# Source starvation in a HEMT, worked out in office hours

**Student:** My model of a HEMT has a constant source resistance. Why should that resistance depend on the current?

**Lecturer:** Because the electrons in the ungated access region obey a velocity law that saturates. We take these premises. The access region has length $L$, width $W$ and a fixed electron sheet density $n_{s0}$. Current flows uniformly across the width. The electron speed at field magnitude $E$ is
$$v=\frac{\mu E}{\left[1+(\mu E/v_{sat})^g\right]^{1/g}},\qquad g>0 .$$
$I$ is the magnitude of the drain current and $q$ the elementary charge. Voltages are counted from the source end of the access region, so contact resistance is left out.

**Student:** And numbers?

**Lecturer:** A model device with assumed parameters: $n_{s0}$ = 10¹³ cm⁻², $\mu$ = 1500 cm²/(V s), $v_{sat}$ = 1.5 × 10⁷ cm/s and $g$ = 2. The access length is $L$ = 500 nm. We begin with a planar device whose access region and channel are both 20.0 µm wide.

## Problem 1: The resistance at a given current

*Find the voltage drop $V_s$ across the access region as a function of $I$, and the ratio $R_s=V_s/I$. Evaluate $R_s$ at 0.9 of the largest current the region can approach.*

**Solution.**

**Lecturer:** Current is charge per area times speed times width, $I=qn_{s0}vW$. What limits it?

**Student:** The speed stays below $v_{sat}$, so the current stays below
$$I_{max}=qn_{s0}v_{sat}W .$$
But couldn't a larger field pull in more electrons and raise the density?

**Lecturer:** That would drop the premise of fixed $n_{s0}$. Under that premise the field changes the speed and leaves the density alone. Now set $u=I/I_{max}=v/v_{sat}$ and $x=\mu E/v_{sat}$. The velocity law becomes
$$u^g=\frac{x^g}{1+x^g}.$$

**Student:** Solving for $x^g$ gives $x^g=u^g/(1-u^g)$, hence
$$x=\frac{u}{(1-u^g)^{1/g}} .$$

**Lecturer:** The speed rises monotonically with the field, so each current below $I_{max}$ has one field. Width, density and current are the same all along the region, so the field is uniform too, and $V_s=EL=(v_{sat}L/\mu)\,x$.

**Student:** With the low-field resistance
$$R_0=\frac{L}{qn_{s0}\mu W},$$
the prefactor $v_{sat}L/\mu$ equals $R_0I_{max}$. Then
$$V_s=\frac{R_0I}{\left[1-(I/I_{max})^g\right]^{1/g}},\qquad R_s=\frac{R_0}{\left[1-(I/I_{max})^g\right]^{1/g}} .$$

**Lecturer:** For the planar device $I_{max}$ = 48.1 mA and $R_0$ = 10.4 Ω. At $u$ = 0.9 the ratio has grown to $R_s$ = 23.9 Ω.

## Problem 2: The resistance seen by a small signal

*Find $r_s=dV_s/dI$ and compare it with $R_s$ at the same current.*

**Solution.**

**Student:** I already have a resistance. Why compute a second one?

**Lecturer:** $R_s$ is the slope of the line from the origin to the operating point. A small change of current moves along the tangent. Differentiate $V_s=R_0I_{max}\,u(1-u^g)^{-1/g}$ with respect to $I=I_{max}u$.

**Student:** The product rule gives
$$r_s=R_0\left[(1-u^g)^{-1/g}+u^g(1-u^g)^{-1-1/g}\right].$$
I take out the factor $(1-u^g)^{-1-1/g}$. The bracket that remains is $(1-u^g)+u^g=1$, so
$$r_s=R_0\left[1-(I/I_{max})^g\right]^{-1-1/g}.$$

**Lecturer:** And the ratio of the two resistances?

**Student:** Dividing,
$$\frac{r_s}{R_s}=\frac{1}{1-(I/I_{max})^g}.$$
They agree in the limit of zero current, and the ratio grows without bound toward $I_{max}$.

**Lecturer:** At $u$ = 0.9 the differential value is $r_s$ = 126 Ω, which is 5.26 times $R_s$.

## Problem 3: The transconductance rolls off

*The channel is saturated, so its current depends on the intrinsic gate voltage $V_i$ and not on the drain voltage. Let $g_{mi}=dI/dV_i$. Find the external transconductance $g_m=dI/dV_{GS}$, its limit as $I\to I_{max}$, and the current at which it has fallen to half of a constant $g_{mi}$.*

**Solution.**

**Lecturer:** Conventional current flows from drain to source. The channel's source end therefore lies above the source by $V_s$, and the gate voltage that acts on the channel is
$$V_i=V_{GS}-V_s(I).$$

**Student:** There is an access region on the drain side as well. Why is its drop missing?

**Lecturer:** It changes the drain voltage that reaches the channel. By the saturation premise the current does not respond to that. The external drain bias is taken as high enough to keep the channel saturated at each current we consider.

**Student:** Then $dI=g_{mi}\,(dV_{GS}-r_s\,dI)$, and collecting $dI$ gives
$$g_m=\frac{g_{mi}}{1+g_{mi}r_s}.$$
So the tangent value enters, because the derivative of $V_s$ is what appears.

**Lecturer:** Yes. Now the limit.

**Student:** If $g_{mi}$ is constant, $r_s\to\infty$ forces $g_m\to0$. But what if $g_{mi}$ itself grows with current? Could it rescue the device?

**Lecturer:** Write the result as $1/g_m=1/g_{mi}+r_s$. For any positive $g_{mi}$ this gives $g_m<1/r_s$, and $1/r_s$ goes to zero. A strong gate cannot undo the limit. The voltage tells the same story: $V_s$ diverges as $I\to I_{max}$, so at finite $V_{GS}$ and finite $V_i$ the current stays below $I_{max}$. This is source starvation: the gate calls for more current than the access region can deliver.

**Student:** How does $g_m$ approach zero?

**Lecturer:** Close to $I_{max}$, $1-u^g\to g(1-u)$ to leading order. For constant $g_{mi}$, $g_{mi}r_s$ then dominates the denominator, so
$$g_m\to\frac{1}{R_0}\left[g\left(1-\frac{I}{I_{max}}\right)\right]^{1+1/g}.$$
The gate has dropped out of this leading term.

**Student:** For the half point I set $g_{mi}r_s=1$. That means $(1-u^g)^{1+1/g}=g_{mi}R_0$, and therefore
$$\frac{I_{1/2}}{I_{max}}=\left[1-(g_{mi}R_0)^{g/(1+g)}\right]^{1/g},\qquad g_{mi}R_0<1 .$$

**Lecturer:** For a number we need a channel model. Let the gate induce the sheet density $n_{ch}$ at the channel's source end, with
$$qn_{ch}=C(V_i-V_T),$$
where $V_T$ is the threshold voltage and $C$ the gate capacitance per channel area, assumed to be 4 × 10⁻⁷ F/cm². Let this charge move at the same $v_{sat}$ as in the access region's velocity law. For channel width $W_{ch}$,
$$I=qn_{ch}v_{sat}W_{ch},\qquad g_{mi}=Cv_{sat}W_{ch}.$$

**Student:** That makes $g_{mi}$ = 12.0 mS and $g_{mi}R_0$ = 0.125. The half point lies at $I_{1/2}$ = 41.6 mA.

**Lecturer:** At $u$ = 0.9 we are beyond it: $g_m$ = 4.79 mS. Had you inserted $R_s$ in place of $r_s$, you would have found 9.33 mS, which is too high.

## Problem 4: A fin HEMT with a wide access region

*The channel is now divided into 100 parallel fins, each 200 nm wide, at a pitch of 400 nm. The access region is an undivided sheet that spans all the pitches and reaches up to the gate edge. Its length, density and velocity law are unchanged, and $C$ per channel area is the same as before. Find $g_m$ and compare it with the planar device.*

**Solution.**

**Student:** The fins add up to the old channel width, 20.0 µm. Which width belongs in $I_{max}$?

**Lecturer:** The width of the region whose voltage drop we compute. In Problem 1, $W$ was the access width. Call it $W_a$ now and define the fill factor
$$f=\frac{W_{ch}}{W_a}=\frac{\text{fin width}}{\text{pitch}} .$$
We take uniform flow across the sheet up to the fins, which leaves out the spreading resistance where the current gathers into them.

**Student:** Here $f$ = 0.500, and the access limit is
$$qn_{s0}v_{sat}W_a=\frac{I_{ch}}{f},\qquad I_{ch}=qn_{s0}v_{sat}W_{ch}.$$
That is 96.1 mA instead of 48.1 mA. So the fins merely lower the resistance by the factor $f$?

**Lecturer:** That is one of two effects. Keep $R_0$ for the planar value, calculated with $W_{ch}$, and let $s=I/I_{ch}$. What are the two places where $W_a$ enters?

**Student:** The low-field resistance becomes $fR_0$, and the fraction of the access limit in use becomes $fs$. So
$$r_s^{\,wide}=fR_0\left[1-(fs)^g\right]^{-1-1/g}.$$
I see: the second effect moves the divergence from $s=1$ to $s=1/f$.

**Lecturer:** The channel model gives $s$ a second meaning, $s=n_{ch}/n_{s0}$. The planar device starves when the gate tries to make the channel as dense as its access region. With the wide sheet, the fins can be denser than the sheet, up to the limit $n_{ch}\to n_{s0}/f$.

**Student:** Let me compare at equal current, $s$ = 0.9. With equal $C$ and equal $W_{ch}$, $g_{mi}$ is the same in both devices.

| At $s$ = 0.9 | $r_s$ (Ω) | $g_m$ (mS) |
|---|---|---|
| planar device | 126 | 4.79 |
| fins with wide access | 7.30 | 11.0 |

**Lecturer:** Now go to $s=1$, where the planar transconductance tends to zero.

**Student:** There the wide sheet gives
$$g_m=\frac{g_{mi}}{1+fg_{mi}R_0(1-f^g)^{-1-1/g}},$$
which is 10.9 mS. But the roll-off must still come at some current.

**Lecturer:** It does, at the new limit. Replace $R_0$ by $fR_0$ and $I_{max}$ by $I_{ch}/f$ in the half-point formula:
$$I_{1/2}^{\,wide}=\frac{I_{ch}}{f}\left[1-(fg_{mi}R_0)^{g/(1+g)}\right]^{1/g}.$$
This is 88.2 mA, compared with 41.6 mA for the planar device. The ratio of the two exceeds $1/f$, because the lower resistance also moves the half point closer to its limit.

## Problem 5: The fins stick out from under the gate

*On the source side, each fin extends 50 nm beyond the gate before it joins the wide sheet, whose length is still 500 nm. These stubs are ungated and have the sheet density $n_{s0}$. What happens to the advantage found in Problem 4?*

**Solution.**

**Student:** The stub is a tenth as long as the sheet. I would expect a small correction.

**Lecturer:** Test that expectation. The stubs carry the same total current in series with the sheet, so the voltage drops add, and so do their derivatives. What is the stub's limit?

**Student:** Its total width is $W_{ch}$, so its limit is $I_{ch}$. With stub length $L_f$,
$$r_s=fR_0\left[1-(fs)^g\right]^{-1-1/g}+\frac{L_f}{L}R_0\left(1-s^g\right)^{-1-1/g}.$$
The second term diverges at $s=1$. The old limit is back!

**Lecturer:** For any $L_f>0$. A shorter stub reduces the factor in front of the divergence and leaves its position where it was. In this series model, the narrowest ungated section sets the current at which $g_m$ vanishes.

**Student:** Then where does the stub take over from the sheet?

**Lecturer:** Set the two terms equal and raise both sides to the power $g/(1+g)$. With
$$A=\left(\frac{fL}{L_f}\right)^{g/(1+g)},$$
the condition reads
$$\frac{1-f^gs^g}{1-s^g}=A .$$

**Student:** Multiplying out, $1-f^gs^g=A-As^g$, so
$$s_c=\left(\frac{A-1}{A-f^g}\right)^{1/g}.$$
This needs $A>1$, which means $L_f<fL$. Otherwise the stub's term is at least as large as the sheet's from zero current on.

**Lecturer:** At low current, the stub's resistance is 0.200 of the sheet's. The two differential resistances become equal at $s_c$ = 0.848, or 40.8 mA.

**Student:** So at $s$ = 0.9 we are past the crossing. The stub contributes 12.6 Ω and the sheet 7.30 Ω. The transconductance is
$$g_m=\frac{g_{mi}}{1+g_{mi}r_s},$$
that is, 9.69 mS. It lies between the planar device's 4.79 mS and the 11.0 mS of the fins without stubs.

**Lecturer:** And what do you conclude for the layout?

**Student:** Within these premises, a wide access sheet lowers $r_s$ and raises the starvation current by $1/f$, provided the sheet reaches the gate edge. If an ungated piece of fin remains, the transconductance below $I_{ch}$ still benefits from the wide sheet, but it goes to zero at $I_{ch}$, as in the planar device.

With stubs, the transconductance stays close to that of the stub-free fins at low current, then plunges to zero at $s=1$, where the planar curve also ends and the stub-free curve is still high. Plotted is $g_m$ against $s=I/I_{ch}$ for the three layouts, with $g_{mi}$ = 12.0 mS, $L$ = 500 nm and $g$ = 2 throughout, $f$ = 0.500 for both fin devices and $L_f$ = 50 nm for the stubs.

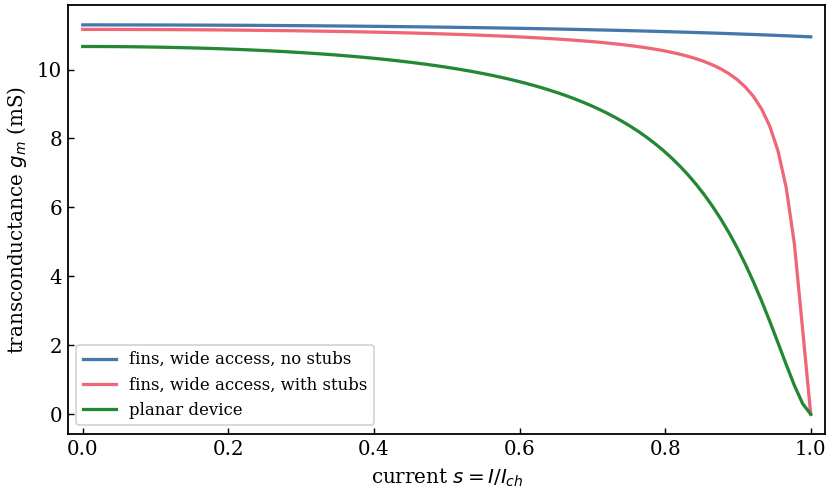

